# The phase of a three-pulse atom interferometer

**Premises.** An atom of mass $m$ moves nonrelativistically along the upward axis $z$. It has two stable internal states, $|a\rangle$ and $|b\rangle$, the second higher by $\hbar\omega_0$. Between light pulses its Hamiltonian is

$$H_0=H_c(\hat z,\hat p,t)+\hbar\omega_0|b\rangle\langle b| ,$$

where $H_c$ is the same for both states and at most quadratic in $\hat z$ and $\hat p$.

A wave of wave number $k$ and angular frequency $\omega$ travels upward. It is applied in three pulses at $t_1=0$, $t_2=T$ and $t_3=2T$. In the rotating-wave approximation, pulse $j$, with laser phase $\chi_j$, adds to $H_0$ the term

$$\tfrac12\hbar\Omega(t)\,e^{i(k\hat z-\omega t+\chi_j)}|b\rangle\langle a|+\text{adjoint}.$$

The pulse areas $\theta_j=\int\Omega\,dt$ are $\pi/2$, $\pi$ and $\pi/2$. Each pulse is instantaneous and acts at all heights at the same time. The atom starts in $|a\rangle$. For any function of time we write

$$\Delta^2 f=f(0)-2f(T)+f(2T).$$

## Problem 1. What is it that interferes?

Find the probability $P_a$ that the atom leaves in $|a\rangle$, without assigning it a trajectory.

**Solution.** In the interaction picture of $H_0$ the state is constant between pulses, and the internal populations are those of the Schrödinger picture. The operator $\hat z$ becomes $\hat z(t)$, evolved with $H_c$, and $|b\rangle\langle a|$ gains the factor $e^{i\omega_0t}$. Pulse $j$ therefore has the Hamiltonian $\tfrac12\hbar\Omega N_j$, with

$$N_j=e^{iA_j}|b\rangle\langle a|+e^{-iA_j}|a\rangle\langle b|,\qquad A_j=k\hat z(t_j)-(\omega-\omega_0)t_j+\chi_j .$$

Since $N_j^2=1$, the pulse acts as

$$e^{-i\theta_jN_j/2}=\cos\frac{\theta_j}{2}-iN_j\sin\frac{\theta_j}{2}.$$

The middle pulse is $-iN_2$ and exchanges the internal states. Two sequences thus end in $|a\rangle$: arm I, $a\to b\to a\to a$, and arm II, $a\to a\to b\to a$. Together they multiply the initial motional state by

$$-\tfrac12\left(U_{\rm I}+U_{\rm II}\right),\qquad U_{\rm I}=e^{-iA_2}e^{iA_1},\qquad U_{\rm II}=e^{-iA_3}e^{iA_2}.$$

Both operators are unitary, so the squared norm is

$$P_a=\tfrac12\left(1+\operatorname{Re}\langle O\rangle\right),\qquad O=U_{\rm II}^\dagger U_{\rm I}=e^{-iA_2}e^{iA_3}e^{-iA_2}e^{iA_1}. \tag{1}$$

The average is taken in the initial motional state. By linearity, (1) holds for mixtures too.

## Problem 2. Why can the exponents not simply be added?

Write $O$ as a single exponential.

**Solution.** For a quadratic $H_c$ the Heisenberg equations are linear and have the form of Hamilton's equations. Their solution is

$$\hat z(t)=C(t)\,\hat z+S(t)\,\frac{\hat p}{m}+D(t), \tag{2}$$

with the real functions $C$, $S$, $D$ of the classical motion, and $C(0)=1$, $S(0)=D(0)=0$. Positions at different times need not commute, but their commutator is a number. Under this condition the Baker–Campbell–Hausdorff formula reduces to

$$e^{X_1}e^{X_2}e^{X_3}e^{X_4}=\exp\Big(\sum_iX_i+\tfrac12\sum_{i<j}[X_i,X_j]\Big).$$

For the four exponents in (1) the first sum is $i\Phi$, where

$$\Phi=A_1-2A_2+A_3=\chi+k\Big(\alpha\hat z+\beta\frac{\hat p}{m}+\Delta^2D\Big),$$

$$\chi=\chi_1-2\chi_2+\chi_3,\qquad\alpha=\Delta^2C,\qquad\beta=\Delta^2S .$$

The detuning $\omega-\omega_0$ has dropped out because $t_1-2t_2+t_3=0$. In the second sum $[A_2,A_3]$ cancels $[A_3,A_2]$, which leaves

$$2[A_2,A_1]-[A_3,A_1]=[A_1,\Phi]=\frac{i\hbar k^2\beta}{m}.$$

Half of this is added to $i\Phi$:

$$O=\exp\left\{i\chi+ik\left[\alpha\hat z+\beta\,\frac{\hat p+\hbar k/2}{m}+\Delta^2D\right]\right\}. \tag{3}$$

The whole effect of operator ordering is to shift the momentum by half a photon recoil.

## Problem 3. When may operators be replaced by their means?

Let $z_0=\langle\hat z\rangle$ and $p_0=\langle\hat p\rangle$ before the first pulse. Find the phase and the amplitude of the fringe.

**Solution.** Separating the means in (3) gives $O=e^{i(\chi+\phi)}e^{iY}$, with

$$\phi=k\left[\alpha z_0+\beta\,\frac{p_0+\hbar k/2}{m}+\Delta^2D\right],\qquad Y=k\left[\alpha(\hat z-z_0)+\beta\,\frac{\hat p-p_0}{m}\right]. \tag{4}$$

The observable $Y$ has a probability distribution $w(y)$ of zero mean, and $\langle e^{iY}\rangle=\int w(y)e^{iy}dy$. The argument of this integral adds to the fringe phase. We take as a further premise that $w$ is even. The integral is then a real number $V$, and

$$P_a=\tfrac12\left[1+V\cos(\chi+\phi)\right].$$

A state with a Gaussian Wigner function meets the premise, because the distribution of a linear combination of $\hat z$ and $\hat p$ is a marginal of that function. If $z$ and $p/m$ are uncorrelated, with standard deviations $\sigma_z$ and $\sigma_v$, the variance of $Y$ is $k^2(\alpha^2\sigma_z^2+\beta^2\sigma_v^2)$. The Gaussian integral gives the contrast

$$V=\exp\left[-\tfrac12k^2\left(\alpha^2\sigma_z^2+\beta^2\sigma_v^2\right)\right]. \tag{5}$$

## Problem 4. Whose path enters the phase?

Show that $\phi$ is $k$ times the second difference of the path midway between the two classical arms.

**Solution.** A factor $e^{\pm ik\hat z}$ changes the momentum by $\pm\hbar k$ and leaves the position unchanged. Start two classical paths at $(z_0,p_0)$. Arm I receives $+\hbar k$ at time $0$ and $-\hbar k$ at $T$. Arm II receives $+\hbar k$ at $T$ and $-\hbar k$ at $2T$.

The equations of motion are linear, so between pulses the midpoint $\bar z=(z_{\rm I}+z_{\rm II})/2$ obeys them too. At time $0$ the mean momentum gains $\hbar k/2$. At $T$ the two kicks cancel in the mean, and the kick at $2T$ does not alter the position at that instant. The midpoint is therefore one unbroken trajectory,

$$\bar z(t)=C(t)\,z_0+S(t)\,\bar v+D(t),\qquad\bar v=v_0+\frac{\hbar k}{2m},\qquad v_0=\frac{p_0}{m}.$$

Comparison with (4) gives

$$\boxed{\phi=k\left[\bar z(0)-2\bar z(T)+\bar z(2T)\right]} \tag{6}$$

The derivation of (3) did not require the arms to meet at $2T$. Any gap between them is thus already accounted for in (6).

## Problem 5. Where does 7/12 come from?

Take

$$H_c=\frac{\hat p^2}{2m}+mg\hat z-\tfrac12m\gamma\hat z^2,\qquad\gamma=\kappa^2>0,$$

so that the downward acceleration $g-\gamma z$ weakens with height. Find $\phi$ in closed form and expand it in $\gamma$.

**Solution.** The equation $\ddot z=-g+\gamma z$ gives

$$\bar z(t)-\frac g\gamma=\Big(z_0-\frac g\gamma\Big)\cosh\kappa t+\frac{\bar v}{\kappa}\sinh\kappa t ,$$

so $C=\cosh\kappa t$ and $S=\kappa^{-1}\sinh\kappa t$. Any combination $f$ of these two functions satisfies $f(0)+f(2T)=2f(T)\cosh\kappa T$. Hence

$$\Delta^2f=\gamma\tau^2f(T),\qquad\tau=\frac2\kappa\sinh\frac{\kappa T}{2}.$$

Applied to $C$, $S$ and $\bar z-g/\gamma$, this yields

$$\alpha=\gamma\tau^2\cosh\kappa T,\qquad\beta=\kappa\tau^2\sinh\kappa T,$$

$$\phi=-k\tau^2\left[g-\gamma\bar z(T)\right]=k\tau^2\left[(\gamma z_0-g)\cosh\kappa T+\kappa\bar v\sinh\kappa T\right]. \tag{7}$$

For $\gamma T^2\ll1$ insert $\tau^2=T^2(1+\gamma T^2/12+\dots)$ and $\bar z(T)=z_0+\bar vT-gT^2/2+O(\gamma)$:

$$\boxed{\phi=-kT^2\left[g+\gamma\left(\tfrac7{12}gT^2-\bar vT-z_0\right)\right]+O(\gamma^2)} \tag{8}$$

The coefficient is $\tfrac12+\tfrac1{12}$. The first part comes from the fall up to the middle pulse, and the second from replacing $T^2$ by $\tau^2$. The overall minus sign arises because the light travels upward while the atom accelerates downward.

To first order, (8) equals $-kT^2(g-\gamma z_*)$. The phase thus measures the local acceleration at the height

$$z_*=z_0+\bar vT-\tfrac7{12}gT^2 .$$

The next order follows from the $\gamma^2$ term of $\bar z(t)$, which is $\gamma^2(z_0t^4/4!+\bar vt^5/5!-gt^6/6!)$. With $\Delta^2t^n=(2^n-2)T^n$ for $n\ge1$, it contributes

$$\phi_2=k\gamma^2T^4\left(\tfrac7{12}z_0+\tfrac14\bar vT-\tfrac{31}{360}gT^2\right). \tag{9}$$

## Problem 6. Where has the mass gone?

At fixed $k$, $z_0$ and $v_0$, isolate the dependence of $\phi$ on $m$ and relate it to the gap between the arms.

**Solution.** The potential of Problem 5 is proportional to the inertial mass, so $C$, $S$ and $D$ do not contain $m$. For $\gamma=0$ they are $1$, $t$ and $-gt^2/2$. Then $\alpha=\beta=0$, and (3) is a pure number. For every initial motional state and every mass,

$$\phi=-kgT^2,\qquad V=1 .$$

For $\gamma>0$ the mass enters through the half recoil in $\bar v$, which contributes

$$\phi_{\rm rec}=\frac{\hbar k^2\beta}{2m}=\frac{\hbar k^2\gamma T^3}{2m}+O(\gamma^2). \tag{10}$$

Since $H_c$ is independent of time, a kick $\hbar k$ at $t'$ displaces a path by $(\hbar k/m)S(t-t')$ at the later time $t$. Summing the kicks of Problem 4 gives the final gap

$$d=z_{\rm I}(2T)-z_{\rm II}(2T)=\frac{\hbar k}{m}\left[S(2T)-2S(T)\right]=\frac{\hbar k\beta}{m}.$$

Thus $\phi_{\rm rec}=kd/2$: the mass-dependent phase vanishes when the arms close.

## Problem 7. A strontium single-photon clock interferometer

Model a strontium atom of mass 87 amu as a two-level system with a stable upper clock state and an assumed transition wavelength $\lambda$ of 700 nm. Assume for $g$ the value 9.8 m/s² and for $\gamma$ the value 3 × 10⁻⁶ s⁻². The pulse separation $T$ is 1 s. A Gaussian cloud with uncorrelated position and velocity starts at a height of 0.5 m with an upward velocity of 10 m/s. Its widths $\sigma_z$ and $\sigma_v$ are 2 mm and 10 mm/s.

(a) Find the model's phase, term by term, and its contrast.

(b) Find the change of phase if the mass is 88 amu, with all else unchanged.

(c) Find the phase difference to a second, otherwise identical cloud that starts higher by a distance $L$ of 2 m and is driven by the same pulses.

**Solution.** (a) Each transition absorbs or emits one photon, so on resonance $k=2\pi/\lambda$, which is 8.98 × 10⁶ m⁻¹. The recoil velocity $\hbar k/m$ is 6.55 mm/s, and the expansion parameter $\gamma T^2$ is 3.0 × 10⁻⁶. Each arm spends a time $T$ in the upper state, and by Problem 2 the clock frequency leaves no phase $\omega_0T$ in the signal. The terms of (8) are:

| Origin | Term | Phase (rad) |
|---|---|---|
| Uniform field | $-kgT^2$ | −8.796 × 10⁷ |
| Gradient, fall | $-\tfrac7{12}k\gamma gT^4$ | −153.9 |
| Gradient, launch velocity | $k\gamma v_0T^3$ | 269.3 |
| Gradient, starting height | $k\gamma z_0T^2$ | 13.5 |
| Gradient, half recoil | $\hbar k^2\gamma T^3/2m$ | 0.0882 |

The four gradient terms sum to 128.9 rad, and the phase measures the acceleration at a height $z_*$ of 4.79 m. The closed form (7) exceeds (8) by 1.6 × 10⁻⁴ rad, which agrees with (9) and is smaller than the recoil term. The arms end with a gap $d$ of 19.7 nm, and (5) gives a contrast of 0.963.

The four gradient terms form straight lines when their magnitudes are plotted against $T$ on logarithmic axes: the starting-height term rises as $T^2$, the launch-velocity and half-recoil terms run parallel as $T^3$, and the fall term rises as $T^4$. With $z_0$ held at 0.5 m, $v_0$ at 10 m/s and the other data unchanged, the negative fall term cancels the launch-velocity term at $T=12v_0/7g$, which is 1.75 s, and outweighs it at longer times. The second-order phase $\phi_2$ of (9), also drawn, stays far below even the recoil term over the whole range shown.

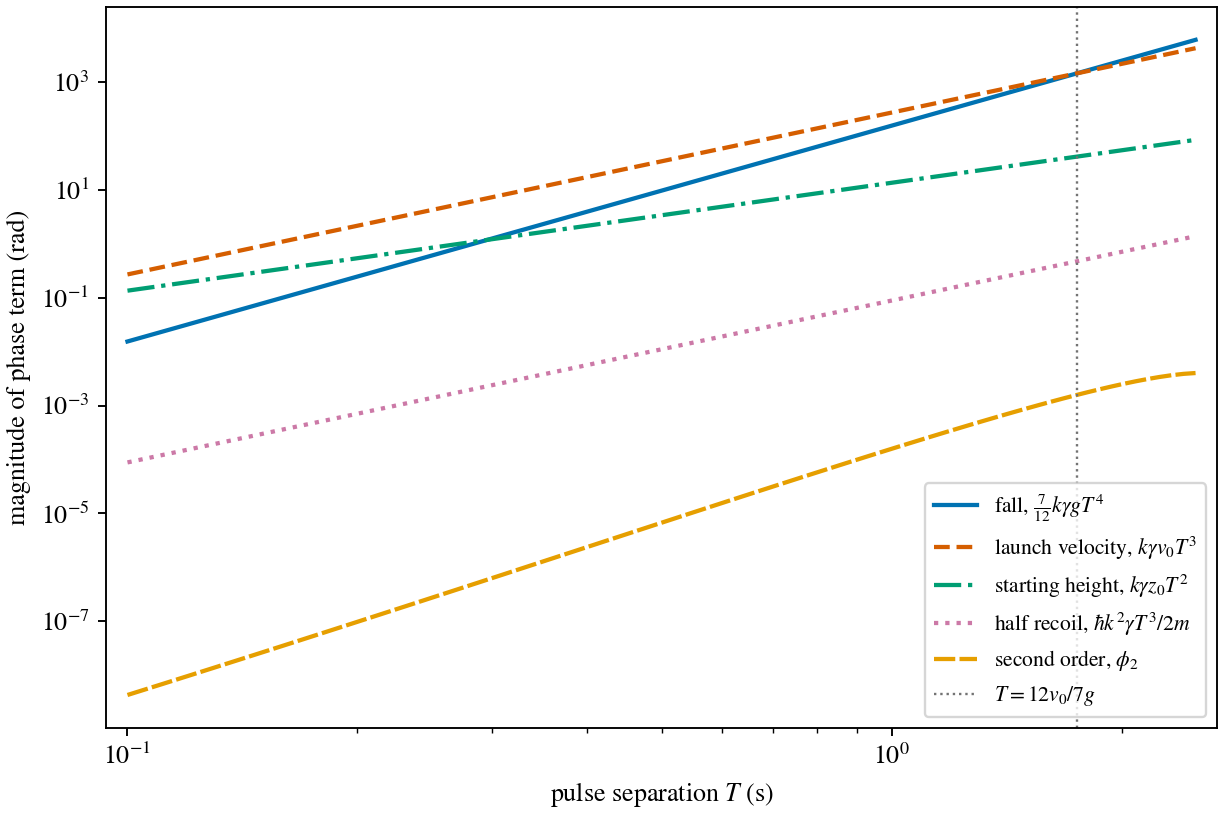

(b) The leading term is unchanged. By (10), raising the mass from $m$ to $m'$ lowers the phase by

$$\frac{\hbar k^2\beta}{2}\left(\frac1m-\frac1{m'}\right),$$

which is 0.00100 rad, or a fraction 1.1 × 10⁻¹¹ of $kgT^2$. This difference arises although both masses obey the same equation of fall.

(c) The laser phase $\chi$ is common to both clouds, and so are the terms of (4) that contain $g$, $v_0$ and the recoil. They cancel in the difference, which leaves

$$\phi(z_0+L)-\phi(z_0)=k\alpha L=k\gamma T^2L+O(\gamma^2).$$

For the model this is 53.9 rad, a measure of the gradient that is independent of the laser phases, of $g$ and of the atomic mass.